# Core-valence increment from the core polarisation model

## Conventions and premises

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr, polarisabilities in cubic bohr and energies in hartree unless a unit is written. The dissociation energy is $D=E(\text{atoms})-E(\text{molecule})$ with clamped nuclei, so a bound molecule has $D>0$.

The derivation rests on these premises.

1. The system consists of closed-shell, spherical cores and of valence electrons. The valence Hamiltonian $H_v$ contains the cores in their frozen ground states.
2. Core and valence electrons are treated as distinguishable. Core $c$ responds to the valence electrons and to the other cores through its dipole alone, $H'=-\sum_c \mathbf d_c\cdot\mathbf f_c$. Here $\mathbf f_c$ is the electric field at the centre of core $c$, a function of the valence coordinates.
3. The excitation energies $\omega_k$ of a core are taken as large compared with the valence excitation energies that accompany them.
4. The resulting operator $V$ enters the energies to first order.

The target is the increment $\Delta D$ in the additivity scheme

$$D = D_v+\Delta D ,$$

where $D_v$ is the dissociation energy from $H_v$ at its basis-set limit. Since $V$ represents the excitations of the cores, $D_v$ has to be a frozen-core value. Otherwise the sum would count core-valence correlation twice.

## Step 1: the second-order energy of a core

Let $|v\rangle$ be the valence state, with energy $E_v$, and let $|0\rangle$ be the ground state of a core. A spherical core has $\langle 0|\mathbf d|0\rangle=0$. The first-order energy therefore vanishes, and so do second-order cross terms between different cores. What remains is a sum over cores, each contributing

$$E_c^{(2)}=-\sum_{k\neq0}\sum_{v'}\frac{|\langle v'|\,\mathbf f\cdot\langle k|\mathbf d|0\rangle\,|v\rangle|^2}{\omega_k+E_{v'}-E_v}.$$

By premise 3 the denominator is replaced by $\omega_k$. The valence states $v'$ then form a complete set and can be summed out:

$$E_c^{(2)}\approx-\sum_{ij}\Big[\sum_{k\ne0}\frac{\langle0|d_i|k\rangle\langle k|d_j|0\rangle}{\omega_k}\Big]\langle v|f_if_j|v\rangle .$$

The square bracket is half the static polarisability tensor. For a spherical core this tensor is $\alpha_c\delta_{ij}$, with

$$\alpha_c=2\sum_{k\neq0}\frac{|\langle k|d_z|0\rangle|^2}{\omega_k}.$$

Hence the cores act on the valence electrons through

$$V=-\tfrac12\sum_c\alpha_c f_c^2 .\tag{1}$$

The replacement of the denominators has a definite direction. If $v$ is the ground state of $H_v$, then $E_{v'}-E_v\ge0$, and every denominator was made smaller or left unchanged. For a given field operator with finite $\langle f_c^2\rangle$, equation (1) thus bounds the magnitude of the second-order energy from above. The increment is a difference of two such energies, so this bound does not carry over to $\Delta D$.

## Step 2: one-electron, dielectric and core terms

Put core $c$ at the origin. A valence electron at $\mathbf r_i$ has charge $-1$ and produces at the origin the field $\mathbf g_i=+\mathbf r_i/r_i^3$, which points towards the electron. Another core with charge $Q$ at $\mathbf R$ produces $\mathbf F=-Q\mathbf R/R^3$, which points away from that core. With $\mathbf f=\sum_i\mathbf g_i+\mathbf F$, the square in equation (1) gives

$$V_c=-\frac{\alpha_c}{2}\sum_i\frac1{r_i^4}-\alpha_c\sum_{i<j}\frac{\mathbf r_i\cdot\mathbf r_j}{r_i^3r_j^3}+\alpha_cQ\sum_i\frac{\mathbf r_i\cdot\mathbf R}{r_i^3R^3}-\frac{\alpha_cQ^2}{2R^4}.\tag{2}$$

The four parts are the one-electron term, the two-electron dielectric term, the electron-core term and the core-core term. For more than two cores, $\mathbf F$ is the vector sum of their fields.

## Step 3: the one-electron term in a hydrogenic orbital

For a hydrogenic orbital with nuclear charge $Z$, the function $u=rR_{nl}$ obeys $u''=Qu$, where in this step

$$Q(r)=\frac{L}{r^2}-\frac{2Z}{r}+\frac{Z^2}{n^2},\qquad L=l(l+1).$$

For any smooth $w(r)$, differentiation and insertion of $u''=Qu$ give

$$\frac{d}{dr}\Big[w u'^2-w'uu'+\tfrac12w''u^2-wQu^2\Big]=u^2\big(\tfrac12w'''-2w'Q-wQ'\big).$$

Let $l\ge1$ and $w=r^k$ with $k=0$ or $k=-1$. Near the origin $u\propto r^{l+1}$, so the square bracket vanishes at both ends of the range. Integration then leaves

$$k=0:\quad L\langle r^{-3}\rangle=Z\langle r^{-2}\rangle,$$

$$k=-1:\quad (4L-3)\langle r^{-4}\rangle=6Z\langle r^{-3}\rangle-\frac{2Z^2}{n^2}\langle r^{-2}\rangle .$$

The value of $\langle r^{-2}\rangle$ follows from the Hellmann-Feynman theorem with $l$ as a continuous parameter at fixed radial quantum number $n_r=n-l-1$. The energy is $-Z^2/[2(n_r+l+1)^2]$ and its derivative is $Z^2/n^3$. The derivative of the radial Hamiltonian is $(l+\tfrac12)/r^2$. Therefore

$$\langle r^{-2}\rangle=\frac{Z^2}{n^3(l+\frac12)} .$$

Insert this and use $4L-3=4(l-\tfrac12)(l+\tfrac32)$:

$$\langle r^{-4}\rangle=\frac{Z^4\,[3n^2-l(l+1)]}{2n^5(l-\frac12)\,l\,(l+\frac12)(l+1)(l+\frac32)},\qquad l\ge1.\tag{3}$$

For $n=2$, $l=1$ this is $Z^4/24$. The one-electron energy in such an orbital is $-\alpha_c\langle r^{-4}\rangle/2$.

For $l=0$ the density is finite at the origin, and the integrand $r^2\cdot r^{-4}$ makes $\langle r^{-4}\rangle$ diverge. A valence s electron therefore requires a field that is damped inside the core. The model adopts

$$\mathbf g_i=\frac{\mathbf r_i}{r_i^3}\big(1-e^{-qr_i^2}\big),\qquad q=\frac1{\rho^2},\tag{4}$$

with a cut-off radius $\rho$. As $r_i\to0$, the magnitude $g_i=(1-e^{-qr_i^2})/r_i^2$ tends to $q=1/\rho^2$, so all expectation values below are finite. Step 1 holds for any function $\mathbf f$ of the valence coordinates, so equation (1) is kept with the damped field.

## Step 4: the increment for a dimer with one valence electron per atom

Take two equal cores of charge $+1$, core A at the origin and core B at $\mathbf R$ on the $z$ axis. Their mutual field is undamped, so $F_z=-1/R^2$ at A. The valence state is the singlet with spatial part

$$\Psi=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}},\qquad S=\langle a|b\rangle,$$

where $a$ and $b$ are real, normalised s orbitals on A and B. The same orbital describes the free atom. Because the states are fixed and not reoptimised in the dimer, no lowering of the energy by the partner's basis functions enters the increment.

For a one-electron operator $h$, this state gives

$$\Big\langle\sum_ih_i\Big\rangle=\frac{\langle a|h|a\rangle+\langle b|h|b\rangle+2S\langle a|h|b\rangle}{1+S^2}.$$

For the product of fields it gives

$$\langle\mathbf g_1\cdot\mathbf g_2\rangle=\frac{\langle a|\mathbf g|a\rangle\cdot\langle b|\mathbf g|b\rangle+|\langle a|\mathbf g|b\rangle|^2}{1+S^2}.$$

Here $\langle a|\mathbf g|a\rangle=0$, because $a$ is spherical about A. Transverse components vanish by axial symmetry. The mean square field at A is thus

$$\langle f^2\rangle=F_z^2+\frac{\langle a|g^2|a\rangle+\langle b|g^2|b\rangle+2S\langle a|g^2|b\rangle+2\langle a|g_z|b\rangle^2+2F_z\big(\langle b|g_z|b\rangle+2S\langle a|g_z|b\rangle\big)}{1+S^2}.\tag{5}$$

By symmetry core B contributes the same energy. The dimer has $\langle V\rangle=-\alpha_c\langle f^2\rangle$, and the two free atoms together have $-\alpha_c\langle a|g^2|a\rangle$. The difference is the increment:

$$\boxed{\Delta D=\alpha_c\big(\langle f^2\rangle-\langle a|g^2|a\rangle\big)}\tag{6}$$

## Step 5: closed expressions for Gaussian valence orbitals

Choose $a=(p/\pi)^{3/4}e^{-pr^2/2}$ with $p=1/b_0^2$, and the same function about B for $b$. Let $n_d$ denote the normalised density $(p/\pi)^{3/2}e^{-p|\mathbf r-\mathbf d|^2}$. Completing the square in the exponents gives

$$a^2=n_0,\qquad b^2=n_R,\qquad ab=S\,n_{R/2},\qquad S=e^{-pR^2/4}.$$

Two functions of the distance $d$ now suffice: $W(d)$, the average of $g^2$ over $n_d$, and $U(d)$, the average of the component of $\mathbf g$ along $\mathbf d$.

**The function W.** Write $(1-e^{-qr^2})/r^2=\int_0^q e^{-tr^2}dt$ and square it. Collecting equal sums of the two integration variables yields the weight $\min(t,2q-t)$ on $0\le t\le2q$. The Gaussian average of $e^{-tr^2}$ is elementary, so

$$W(d)=\int_0^{2q}\min(t,2q-t)\Big(\frac p{p+t}\Big)^{3/2}\exp\Big(-\frac{pt\,d^2}{p+t}\Big)dt.\tag{7}$$

For $d=0$ the radial integral can be done directly:

$$W(0)=4p^{3/2}\big(2\sqrt{p+q}-\sqrt p-\sqrt{p+2q}\big).$$

**The function U.** By Gauss's law, the undamped average is the charge of the Gaussian inside radius $d$, divided by $d^2$:

$$G_p(d)=\frac1{d^2}\Big[\operatorname{erf}(\sqrt p\,d)-2d\sqrt{\frac p\pi}\,e^{-pd^2}\Big].$$

The damping factor multiplies $n_d$ by $e^{-qr^2}$. The product is again a Gaussian, with exponent $p+q$ and its centre at $pd/(p+q)$. Hence

$$U(d)=G_p(d)-\Big(\frac p{p+q}\Big)^{3/2}e^{-pqd^2/(p+q)}\,G_{p+q}\Big(\frac{pd}{p+q}\Big).\tag{8}$$

**The increment.** Insert these functions in equations (5) and (6). The result splits into the four terms of equation (2), $\Delta D=\Delta_1+\Delta_2+\Delta_3+\Delta_4$:

$$\Delta_1=\alpha_c\frac{W(R)+2S^2W(R/2)-S^2W(0)}{1+S^2},\qquad \Delta_2=\alpha_c\frac{2S^2U(R/2)^2}{1+S^2},$$

$$\Delta_3=-\frac{2\alpha_c}{R^2}\,\frac{U(R)+2S^2U(R/2)}{1+S^2},\qquad \Delta_4=\frac{\alpha_c}{R^4}.\tag{9}$$

**Large separation.** For $R\to\infty$ the terms with $S^2$ and the damping corrections decay exponentially, and $U(R)\to1/R^2$. In equation (7) set $t=s/R^2$ and $\epsilon=b_0^2/R^2$. To first order in $\epsilon$,

$$R^4W(R)=\int_0^\infty s\,e^{-s}\big(1-\tfrac32\epsilon s+\epsilon s^2\big)ds=1+3\epsilon .$$

The terms in $R^{-4}$ cancel as $1-2+1=0$, because each atom is neutral. What is left is

$$\Delta D\to\frac{3\alpha_cb_0^2}{R^6}=\frac{2\alpha_c\langle r^2\rangle}{R^6},\qquad \langle r^2\rangle=\tfrac32b_0^2 .$$

The increment thus dissociates to zero, with the inverse sixth power of a dispersion energy between each core and the valence electron of the other atom. The cancellation requires the electron-core and core-core terms along with the one-electron term.

## Numerical illustration: model dimers of the K₂ and Rb₂ kind

Two model dimers stand in for K₂ and Rb₂. All their parameters are assumed, so the energies below belong to the models and are not dissociation-energy increments of the real molecules.

| Assumed parameter | K₂-like model | Rb₂-like model |
|---|---:|---:|
| core polarisability $\alpha_c$ / bohr³ | 5 | 9 |
| separation $R$ / bohr | 7.5 | 8 |
| orbital width $b_0$ / bohr | 4.5 | 4.75 |
| cut-off radius $\rho$ / bohr | 2 | 2.5 |

The overlaps are $S=$ 0.499 and 0.492. For the K₂-like model, equations (7) and (8) give the following values in atomic units:

- $W(0)=$ 0.00575, $W(R/2)=$ 0.00350 and $W(R)=$ 8.67 × 10⁻⁴
- $U(R/2)=$ 0.0181 and $U(R)=$ 0.0146

Equation (9), with hartree converted to meV, then yields:

| Contribution to $\Delta D$ / meV | K₂-like model | Rb₂-like model |
|---|---:|---:|
| one-electron, $\Delta_1$ | 128 | 150 |
| dielectric, $\Delta_2$ | 17.8 | 22.9 |
| electron-core, $\Delta_3$ | −91.5 | −124 |
| core-core, $\Delta_4$ | 43.0 | 59.8 |
| **increment $\Delta D$** | **97.6** | **109** |

Both increments are positive, so core polarisation strengthens the bond in both models. The one-electron term alone would overestimate the increment in both.

$R$, the separation of the cores, is varied in the plot of the increment and its four terms for the K₂-like model, with $\alpha_c=$ 5 bohr³, $b_0=$ 4.5 bohr and $\rho=$ 2 bohr held fixed. The increment falls as the cores move apart, and over the whole range shown it lies below the one-electron term. The electron-core term is the only negative contribution and outweighs the dielectric and core-core terms together.

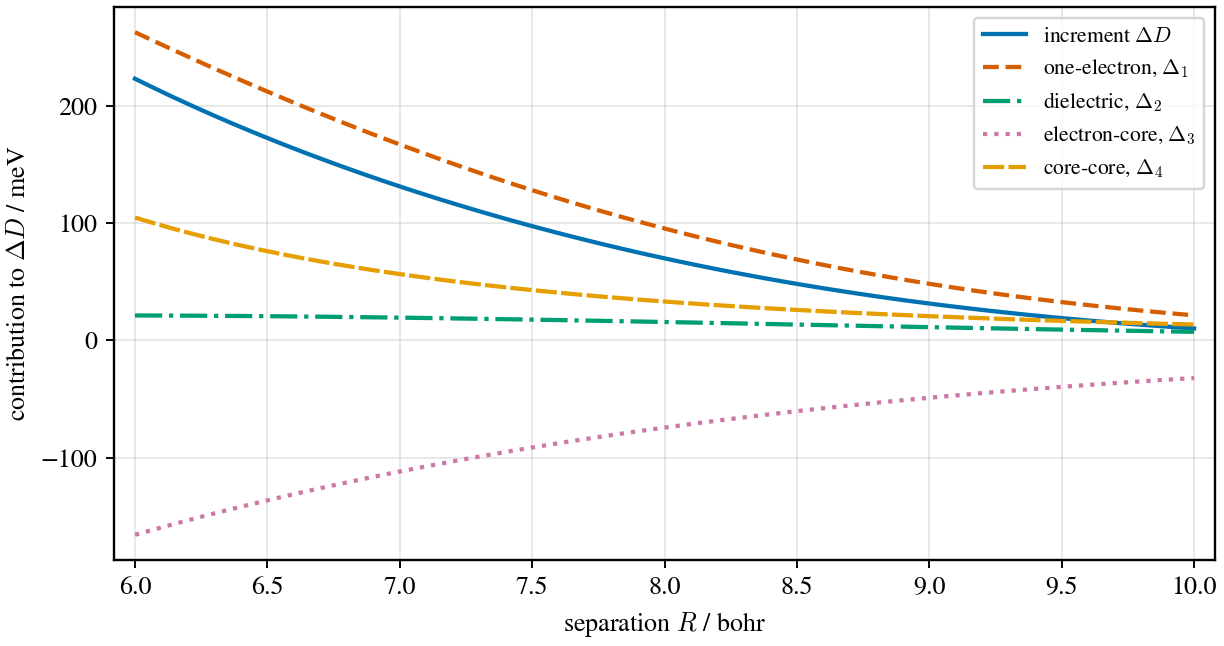

Two parameter sensitivities can be read from the same formulas. At fixed state and cut-off, $\Delta D$ is proportional to $\alpha_c$, so a relative error of $\alpha_c$ becomes an equal relative error of $\Delta D$. If instead the cut-off radii are multiplied by 1.1 and all else is kept, the increments become 86.5 meV for the K₂-like model and 95.0 meV for the Rb₂-like model. The corresponding shifts, −11.2 meV and −13.5 meV, are the contributions of this change of cut-off to the uncertainty of $D=D_v+\Delta D$.